ELECTRON TEMPERATURE IN AN EXPONENTIALLY RISING FIELD
Solution key, 20 marks

QUESTION

In a model charge-trap memory cell, electrons drift along the channel in the +x direction and reach the drain end at x = 0. The force on each electron is qE(x) in the +x direction, where q is the elementary charge and E > 0 is the magnitude of the field. For x ≤ 0 the field is

E(x) = E0 exp(x/l).

The drift velocity is saturated at the uniform value v, and the lattice temperature TL is uniform. Heat conduction within the electron gas is left out. Derive the electron temperature Te(x) by two different methods, evaluate it for l = 20 nm, and state what each method assumes.

PREMISES SHARED BY BOTH METHODS [2 marks]

(a) The flow is steady and one-dimensional, without generation or recombination. Then nv is constant along x, and since v is uniform, the electron density n is uniform too.

(b) The electrons form a nondegenerate gas in a parabolic band, with effective mass m and isotropic pressure. The thermal energy per electron is (3/2)kTe and the pressure is p = nkTe, where k is the Boltzmann constant.

(c) Collisions transfer energy from each electron to the lattice at the net rate (3/2)k(Te − TL)/τ, with a constant energy relaxation time τ.

Write θ = Te − TL for the excess temperature and Le = (5/3)vτ for the energy relaxation length.

METHOD 1: ENERGY BUDGET OF THE WHOLE UPSTREAM REGION [6 marks]

Take the region from −∞ to x, per unit cross-section. An electron that leaves through the plane at x carries the thermal energy (3/2)kTe and the drift energy mv²/2. In addition, the gas pushes on the gas ahead of it with the pressure nkTe and so does work at the rate nkTe·v, which is kTe per electron that crosses. The energy passed on per electron is therefore

(5/2)kTe + mv²/2.

Far upstream, where θ → 0, each electron brings in (5/2)kTL + mv²/2. The drift energies cancel, and the net outflow is (5/2)kθ(x) per electron.

In the steady state this outflow equals the work of the field minus the loss to the lattice. Dividing both powers by the electron flux nv gives

(5/2)kθ(x) = q ∫ E(x′) dx′ − [3k/(2vτ)] ∫ θ(x′) dx′,

with both integrals from −∞ to x. The field integral is lE(x), and 3/(2vτ) = 5/(2Le). Hence

θ(x) + (1/Le) ∫ θ(x′) dx′ = 2qlE(x)/(5k).   (1)

Equation (1) has at most one solution that is integrable upstream. To see this, let δ be the difference of two solutions and D(x) its integral from −∞ to x. Then δ = −D/Le. This makes δ continuous, so that D′ = δ and

d(D²)/dx = 2Dδ = −2D²/Le ≤ 0.

D² starts from zero at −∞, cannot increase and cannot be negative. So D = 0 and δ = 0.

Now shift the position upstream by s > 0. The field obeys E(x − s) = exp(−s/l) E(x), so the right side of (1) is multiplied by exp(−s/l). The shifted function θ(x − s) solves this scaled equation. By linearity, exp(−s/l) θ(x) solves it as well. Uniqueness makes the two equal:

θ(x − s) = exp(−s/l) θ(x).

The temperature excess thus has the same exponential shape as the field, and its integral from −∞ to x is lθ(x). Equation (1) becomes

θ(x)(1 + l/Le) = 2qlE(x)/(5k),

and therefore

Te − TL = [2qE(x)/(5k)] · l Le/(l + Le).   (2)

METHOD 2: FRICTIONAL HEATING OF A MOVING SLICE [6 marks]

Follow a thin slice of the electron gas that moves with velocity v. It does not accelerate, so the forces on it balance. Let f be the mean friction force per electron, directed against the motion. Then

qE − (1/n) dp/dx − f = 0.

With p = nkTe and uniform n, this gives

f = qE − k dTe/dx.

Friction turns drift energy into thermal energy of the electron gas at the rate fv per electron. The transfer to the lattice is counted separately by premise (c). Since v is uniform, the slice keeps its volume and no compression work is done on it. Its thermal energy therefore changes as

(3/2)k dθ/dt = (qE − k dTe/dx)v − (3/2)kθ/τ.

Along the path of the slice, v dTe/dx = dθ/dt. Moving this term to the left side gives

(5/2)k dθ/dt = qEv − (3/2)kθ/τ.

Division by (5/2)kv, with dx = v dt, yields

dθ/dx + θ/Le = 2qE/(5k).   (3)

Multiply (3) by exp(x/Le) and integrate from x − L to x. With u as the distance upstream of x, the field is E(x) exp(−u/l), and

θ(x) = θ(x − L) exp(−L/Le) + [2qE(x)/(5k)] ∫ exp(−u/l − u/Le) du,

where u runs from 0 to L. Define the length λ by 1/λ = 1/l + 1/Le, which means λ = l Le/(l + Le). The integral equals λ[1 − exp(−L/λ)], so that

θ(x) = θ(x − L) exp(−L/Le) + [2qE(x)λ/(5k)][1 − exp(−L/λ)].   (4)

If θ stays bounded upstream, the first term vanishes as L → ∞ and the last bracket tends to 1. What remains is θ = 2qE(x)λ/(5k), which is equation (2).

EVALUATION FOR THE SCALED CELL [4 marks]

Given: l = 20 nm, TL = 300 K and E0 = 0.02 V/nm. The model takes the assumed values v = 100 nm/ps and τ = 0.3 ps.

Energy relaxation length: Le = (5/3)vτ = 50 nm.

Combined length: λ = l Le/(l + Le) = 14.3 nm.

Excess temperature at x = 0: θ = 2qE0λ/(5k) = 1330 K.

Electron temperature at x = 0: Te = 1630 K.

Comparison with local heating. If the gradient is dropped from (3), the excess is θloc = 2qE Le/(5k), which at x = 0 is 4640 K. The ratio of the two results is

θ/θloc = l/(l + Le) = 0.286.

How does the excess temperature at the drain end depend on the length l over which the field rises? The plot shows θ at x = 0 against l, with E0 = 0.02 V/nm and Le = 50 nm held fixed, together with the local value and the excess that would result without loss to the lattice. For l well below Le the full result follows the loss-free line, for l well above Le it approaches the local value, and at l = Le, where these two lines cross, it is half of either.

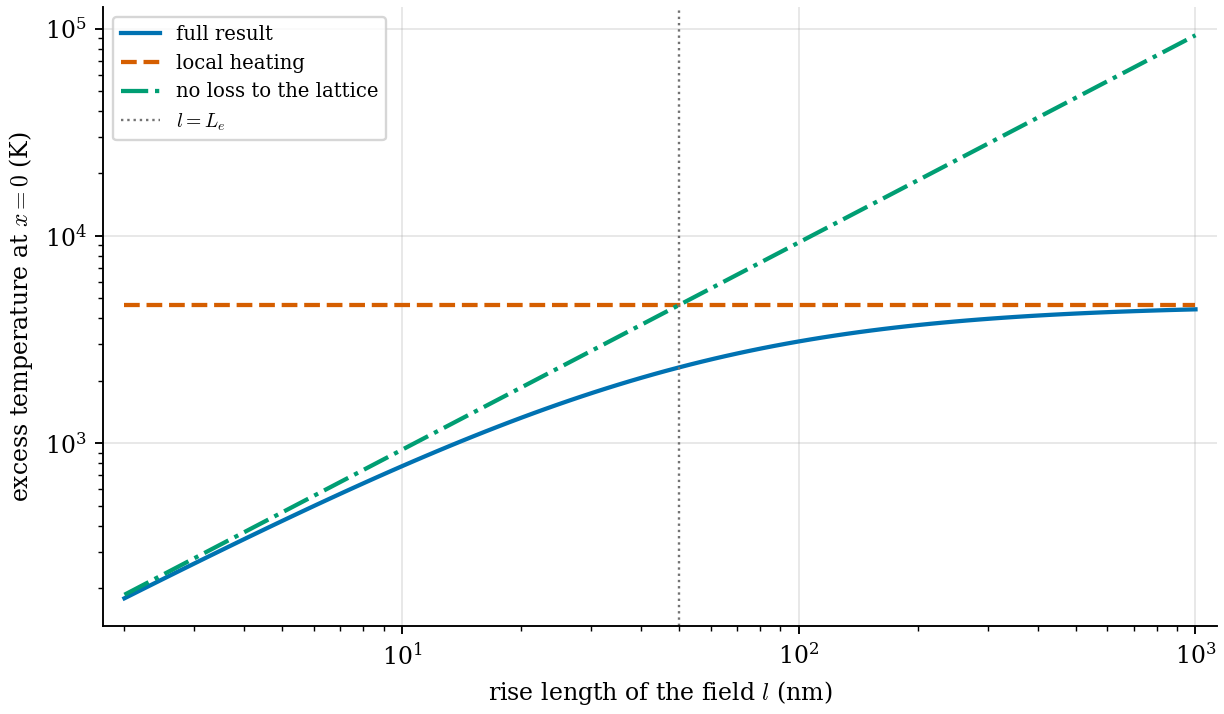

The lag can be stated as a distance d: the excess at x equals the local value that belongs to the weaker field at x − d. This requires exp(−d/l) = l/(l + Le), so

d = l ln(1 + Le/l) = 25.1 nm.

Energy check. On its way to x = 0 each electron receives the work qE0l = 0.400 eV. By (2), the fraction (5/2)kθ/(qE0l) = Le/(l + Le) = 0.714 is carried through the plane x = 0 as excess thermal energy and pressure work. The remaining fraction, l/(l + Le) = 0.286, has gone to the lattice.

Finite channel. Let the electrons enter at x = −L with Te = TL, where L = 60 nm is given, and let the exponential field begin there. Equation (4) then multiplies the excess at x = 0 by 1 − exp(−L/λ) = 0.985. The electron temperature at the drain end becomes 1610 K.

WHAT EACH METHOD ASSUMES [2 marks]

Both methods rest on premises (a) to (c), on a uniform saturated velocity and on zero heat conduction.

Method 1 further assumes that θ tends to zero far upstream and is integrable there. It uses conservation of total energy, with the pressure work at the boundary included, and needs no force balance. Its shift argument relies on the exponential form of the field.

Method 2 further assumes the force balance with an isotropic pressure, and that the work done against friction first appears as heat in the electron gas. Upstream it needs θ to be bounded. Equation (3) does not depend on the exponential form of the field, which enters when the integral is evaluated.

In both methods the factor 5/2 is the sum of 3/2 from the thermal energy and 1 from the pressure. In Method 1 the pressure enters as work at the boundary. In Method 2 it enters through its gradient, which balances part of the field's force, and that part produces no frictional heat.